Coulomb matrix of an l shell in Slater integrals: office hours

STUDENT: You claim that the Coulomb repulsion inside a d shell, with 625 orbital matrix elements, is fixed by three numbers. I don't believe it yet.

LECTURER: Then let us state the premises. All orbitals of the shell share one real radial function:

φ_m(r) = R(r) Y_lm(θ,φ), m = −l, …, l, ∫₀^∞ R² r² dr = 1.

The Y_lm carry the Condon–Shortley phase, so Y_lm* = (−1)^m Y_l,−m. The interaction is the bare repulsion e²/(4πε₀ r₁₂), which does not act on spin. The matrix element is

U(m1 m2 m3 m4) = ∫∫ φ_m1*(r₁) φ_m2*(r₂) [e²/(4πε₀ r₁₂)] φ_m3(r₁) φ_m4(r₂) d³r₁ d³r₂.

Electron 1 goes from m3 to m1 and electron 2 from m4 to m2. In the Hamiltonian this reads

H = ½ Σ U(m1 m2 m3 m4) d†_m1σ d†_m2σ′ d_m4σ′ d_m3σ,

summed over all m and both spins.

STUDENT: The factor 1/r₁₂ ties the two electrons together. How do you separate them?

LECTURER: Let r_< and r_> be the smaller and larger of r₁ and r₂, and γ the angle between the two directions. With t = r_</r_> < 1, the generating function of the Legendre polynomials gives

1/r₁₂ = (1/r_>) (1 − 2t cos γ + t²)^(−1/2) = Σ_k (r_<^k / r_>^(k+1)) P_k(cos γ), k = 0, 1, 2, …

The addition theorem then splits each term:

P_k(cos γ) = [4π/(2k+1)] Σ_q Y_kq*(1) Y_kq(2), q = −k, …, k.

STUDENT: That is an infinite series, and it fails to converge absolutely at r₁ = r₂. May you integrate it term by term?

LECTURER: Over the angles, yes. At fixed r₁ ≠ r₂ we have |P_k| ≤ 1 and t < 1, so a geometric series bounds the sum uniformly in the angles. The set r₁ = r₂ has measure zero. The Y_lm are bounded, and the integral of 1/r₁₂ over both directions is (4π)²/r_>. The double integral therefore converges absolutely if

F^0 = [e²/(4πε₀)] ∫∫ R²(r₁) R²(r₂) (1/r_>) r₁² r₂² dr₁ dr₂

is finite, which I take as a premise. By Fubini's theorem we can do the angles first and the radii afterwards.

STUDENT: Then do the angles.

LECTURER: Define the Gaunt coefficients, where the superscript k is a label and not a power:

c^k(m,m′) = √(4π/(2k+1)) ∫ Y_lm* Y_k,m−m′ Y_lm′ dΩ,

with c^k = 0 when |m−m′| > k. The azimuthal phases cancel in the integrand and the polar functions are real, so c^k is real. Taking the complex conjugate therefore changes nothing, and the phase rule gives

c^k(m,m′) = (−1)^(m−m′) c^k(m′,m).

Now split the factor 4π/(2k+1) evenly between the electrons. Electron 1 contributes

√(4π/(2k+1)) ∫ Y_lm1* Y_kq* Y_lm3 dΩ = (−1)^q c^k(m1,m3), nonzero only if q = m3 − m1.

Electron 2 contributes

√(4π/(2k+1)) ∫ Y_lm2* Y_kq Y_lm4 dΩ = c^k(m2,m4) = (−1)^q c^k(m4,m2), nonzero only if q = m2 − m4.

The two conditions on q agree only if m1 + m2 = m3 + m4. The signs multiply to (−1)^(2q) = 1.

STUDENT: Why turn the second coefficient around? I would have written c^k(m1,m3) c^k(m2,m4), which looks tidier.

LECTURER: It would have the wrong sign for odd q. Take the exchange element U(0 1 1 0). My order gives c^k(0,1) c^k(0,1), a square. Yours gives c^k(0,1) c^k(1,0) = −[c^k(0,1)]². The turned order keeps the sign that the integrals produced.

STUDENT: Fine. But k still runs to infinity.

LECTURER: Two selection rules stop it. Under inversion each Y_lm is multiplied by (−1)^l, so the integrand of c^k is multiplied by (−1)^(2l+k) = (−1)^k. The integral over the sphere is unchanged by inversion, hence it vanishes for odd k. Next, Y_lm* Y_lm′ is a polynomial of degree 2l in x/r, y/r, z/r. On the sphere it is a sum of spherical harmonics of degree at most 2l, and these are orthogonal to every Y_kq with k > 2l. What remains is

U(m1 m2 m3 m4) = δ(m1+m2, m3+m4) Σ_k c^k(m1,m3) c^k(m4,m2) F^k, k = 0, 2, …, 2l,

F^k = [e²/(4πε₀)] ∫₀^∞∫₀^∞ R²(r₁) R²(r₂) [r_<^k / r_>^(k+1)] r₁² r₂² dr₁ dr₂.

Since r_< ≤ r_>, each F^k is at most F^0 and so is finite. The allowed k number l + 1: two for a p shell, three for d, four for f.

STUDENT: That shows l + 1 numbers are enough. Perhaps fewer would do, if the angular factors happen to be linearly dependent.

LECTURER: They are not. Look at the density elements

U(m m′ m m′) = Σ_k v_k(m) v_k(m′) F^k, v_k(m) = c^k(m,m) = ∫ P_k(x) |Y_lm|² dΩ, x = cos θ.

Here I used √(4π/(2k+1)) Y_k0 = P_k. For m = 0, …, l, |Y_lm|² is an even polynomial in x of degree 2l. It is proportional to (1−x²)^m times the square of the m-th derivative of P_l, and that derivative is nonzero at x = 1. So |Y_lm|² has a zero of order m there. Functions with different orders of zero are linearly independent, and these l + 1 functions span all even polynomials of degree up to 2l.

STUDENT: And how does that help the v_k?

LECTURER: Suppose Σ_k b_k v_k(m) = 0 for all m. Then Σ_k b_k P_k is orthogonal to the whole span, which contains it. So it is orthogonal to itself and vanishes, and every b_k is zero. Now suppose two sets of F^k gave the same U-matrix, with differences a_k. Then Σ_k a_k v_k(m′) v_k(m) = 0 for all m and m′. By the independence just shown, a_k v_k(m′) = 0 for every k and m′. No v_k is zero for all m′, so every a_k is zero. The matrix determines all l + 1 parameters.

STUDENT: Good. Now I want numbers for the Ni 3d shell in NiO. There the cubic axes matter, and your orbitals have definite m.

LECTURER: Put the axes along the Ni–O bonds of the rock-salt structure and take the e_g pair

a = φ_0 (3z²−r²), b = (φ_2 + φ_−2)/√2 (x²−y²).

We need three integrals: U for two electrons in a, U′ for the density of a with the density of b, and the exchange integral J. Expanding b gives

U = U(0 0 0 0),
U′ = ½ Σ U(0 s 0 s′),
J = ½ Σ U(0 s s′ 0), with s, s′ = ±2.

Conservation of m forces s = s′. The terms s = 2 and s = −2 are equal, because reversing φ exchanges them. So U′ = U(0 2 0 2) and J = U(0 2 2 0).

STUDENT: And the Gaunt coefficients?

LECTURER: For the diagonal ones use |Y_20|² = (5/4π) P_2² and |Y_22|² = (15/32π)(1−x²)², with

P_2² = 1/5 + (2/7) P_2 + (18/35) P_4,
(1−x²)² = 8/15 − (16/21) P_2 + (8/35) P_4.

Since ∫ P_k² dx = 2/(2k+1) over −1 ≤ x ≤ 1,

c^2(0,0) = 2/7, c^4(0,0) = 2/7, c^2(2,2) = −2/7, c^4(2,2) = 1/21.

For exchange, Y_2,−2 = Y_22* gives c^2(0,2) = ∫ P_2 |Y_22|² dΩ = −2/7. With Y_4,−2 = (3/8)√(5/2π) (1−x²)(7x²−1) e^(−2iφ),

c^4(0,2) = (5√15/64) ∫ (3x²−1)(1−x²)²(7x²−1) dx = √15/21.

Also c^0(m,m′) = δ(m,m′). Therefore

U = F^0 + (4/49) F^2 + (4/49) F^4,
U′ = F^0 − (4/49) F^2 + (2/147) F^4,
J = (4/49) F^2 + (5/147) F^4.

Subtracting the second line from the first gives U − U′ = 2J.

STUDENT: You still owe me R(r).

LECTURER: I choose a model: R = N r² e^(−κr), with N² = (2κ)^7/6! and an assumed exponent κ = 6 Å⁻¹. With s = 2κr, R² r² dr = s⁶ e^(−s) ds/6!. The regions r₁ < r₂ and r₁ > r₂ contribute equally. Writing the smaller variable as u times the larger one, the integral over the larger one is

∫₀^∞ s^12 e^(−s(1+u)) ds = 12!/(1+u)^13.

Hence

F^k = [e²/(4πε₀)] 2κ [2·12!/(6!)²] ∫₀¹ u^(6+k)/(1+u)^13 du.

The three curves come together at u = 1, where the two electrons are equally far from the nucleus, and at smaller u the factor u^k pushes those with larger k down. Plotted against u is the integrand of F^k, prefactor included, for κ = 6 Å⁻¹. The area under each curve is F^k, so the Slater integrals decrease with k.

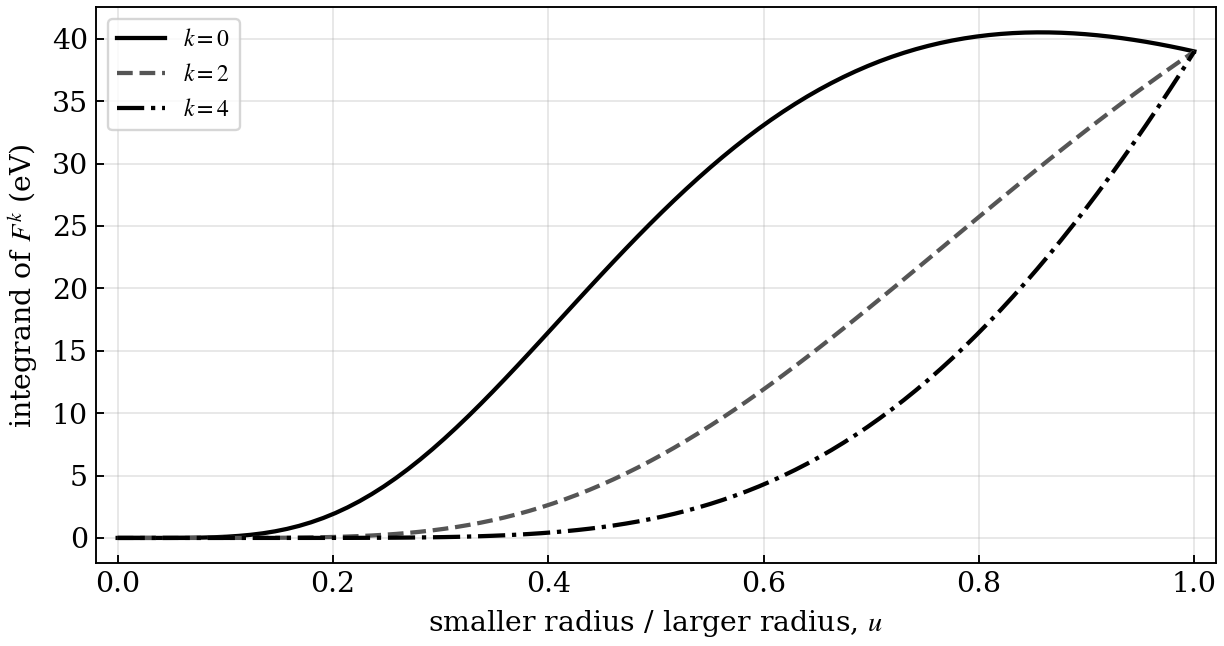

STUDENT: Does this orbital fit on a Ni site of NiO at all?

LECTURER: The cubic lattice constant is a₀ = 4.171 Å (compiled value, Peitao Liu 2019), and the nearest O lies at a₀/2. The fraction of the model orbital's density beyond that radius is

∫ R² r² dr from a₀/2 to ∞ = (1/6!) ∫ s⁶ e^(−s) ds from κa₀ to ∞ = 6.0 × 10⁻⁶.

The three Slater integrals of the model are

F^0 = 22.3 eV, F^2 = 11.8 eV, F^4 = 7.68 eV,

and the e_g pair has

U = 23.9 eV, U′ = 21.4 eV, J = 1.22 eV.

STUDENT: What does J do for two electrons, one in a and one in b?

LECTURER: With parallel spins the orbital part is [a(1)b(2) − b(1)a(2)]/√2. Its interaction energy is ½(2U′ − 2J) = U′ − J = 20.2 eV. The product a(1)b(2) with spin up on 1 and down on 2, once antisymmetrised, has energy U′, because the exchange term vanishes by spin orthogonality. In this model the parallel arrangement is lower by J = 1.22 eV.